# Breakdown delay: what changes the wait?

A shielded high-voltage housing on a plasma reactor contains air at 10 Torr. We replace the air by a model gas without electron attachment, in a uniform gap $d$ = 5 mm at $V$ = 650 V. Four changes are made, one at a time:

1. Added shielding halves the seed rate $Y$.
2. The ion feedback probability $\gamma$ doubles.
3. The voltage rises to 663 V.
4. The pressure rises to 11 Torr at fixed temperature and voltage.

**How does the wait for breakdown respond?**

## The result we use

Electrons ionise independently with coefficient $\alpha$ per unit length, and space charge is neglected. One cathode electron then arrives as $N$ electrons with the Yule law

$$\Pr(N=n)=\frac1m\left(1-\frac1m\right)^{n-1},\qquad m=e^{\alpha d}.$$

It leaves $N-1$ ions. Each reaches the cathode and frees one electron with probability $\gamma$. The number of successors has the generating function

$$G(s)=\frac{1}{1+q(1-s)},\qquad q=\gamma\left(e^{\alpha d}-1\right).$$

The extinction probability is the smallest non-negative root of $s=G(s)$, that is, of $(s-1)(qs-1)=0$. Hence $P=1-1/q$ for $q>1$, and $P=0$ for $q\le1$.

Seeds leave the cathode as a Poisson process of rate $Y$ from the voltage step at $t=0$. A successful seed gives breakdown after a fixed formative time $t_f$. Successful seeds have rate $YP$, so the fraction not yet ignited is

$$S(t)=e^{-YP(t-t_f)},\qquad t>t_f.$$

For $P>0$, the mean wait beyond $t_f$ is $\tau=1/(YP)$. We compare times counted from each case's own $t_f$.

For the model gas, $\alpha=Ap\,e^{-b}$ with $b=Bpd/V$. Assumed values are $A$ = 15 cm⁻¹ Torr⁻¹, $B$ = 350 V cm⁻¹ Torr⁻¹, $\gamma$ = 0.01 and $Y$ = 0.5 s⁻¹. They give $b$ = 2.69, $\alpha d$ = 5.08 and $q$ = 1.60.

## Reasoning first

**Seed rate.** $P$ does not contain $Y$. Halving $Y$ doubles $\tau$ and replaces $S$ by $\sqrt S$ at the same $t-t_f$.

**Feedback.** Doubling $\gamma$ doubles $q$, so

$$\frac{P'}{P}=\frac{2q-1}{2(q-1)}.$$

This ratio is above 1, and below 2 because $q>3/2$. The wait shortens, but by less than half.

**Voltage.** A higher $V$ lowers $b$ and raises $\alpha$. Differentiation gives

$$\frac{d\ln P}{d\ln V}=\frac{(q+\gamma)\,\alpha d\,b}{q(q-1)},$$

which is 23.1 here. To first order, $P$ should rise by 46 %, and the wait should shorten.

**Pressure.** More gas offers more collisions, but $E/p$ falls. The balance is $d\ln\alpha/d\ln p=1-b$, which is negative here. The first-order estimate for the new $\alpha d$ is 4.22. Ignition needs $\alpha d>\ln(1+1/\gamma)$ = 4.62, so we predict no breakdown.

## Calculation

The last column is $S$ at $t-t_f$ = 10 s.

| Case | $q$ | $P$ | $\tau$ (s) | $S$ |
|---|---|---|---|---|
| Start | 1.60 | 0.374 | 5.35 | 0.154 |
| $Y$ halved | 1.60 | 0.374 | 10.7 | 0.393 |
| $\gamma$ doubled | 3.19 | 0.687 | 2.91 | 0.0322 |
| $V$ raised | 2.11 | 0.525 | 3.81 | 0.0724 |
| $p$ raised | 0.704 | 0 | ∞ | 1 |

All four signs agree with the reasoning. For the voltage step, the full formula gives a rise in $P$ of 41 %. At the higher pressure $q<1$: each chain dies out with probability 1, so waiting longer does not produce breakdown in this model.

How quickly does the fraction not yet ignited fall in each case? The plot shows $S$ against $t-t_f$ for the start, with $p$ = 10 Torr, $V$ = 650 V, $\gamma$ = 0.01 and $Y$ = 0.5 s⁻¹, and for each change made alone, all at $d$ = 5 mm. Doubling $\gamma$ gives the fastest fall, followed by raising $V$; halving $Y$ slows the fall, and at the higher pressure $S$ stays at 1.

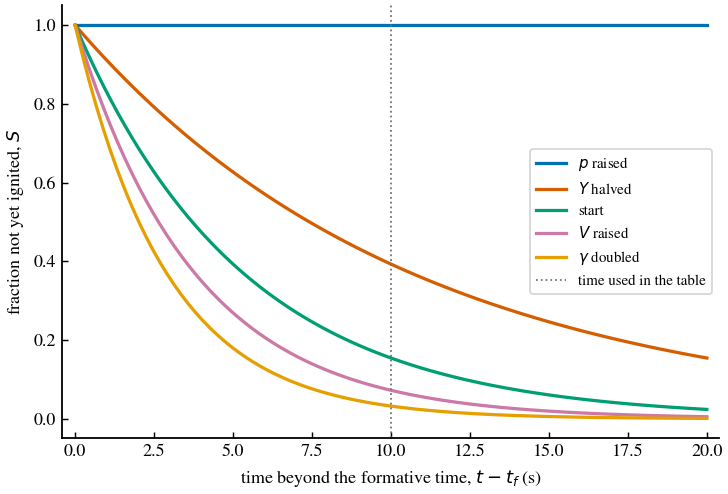

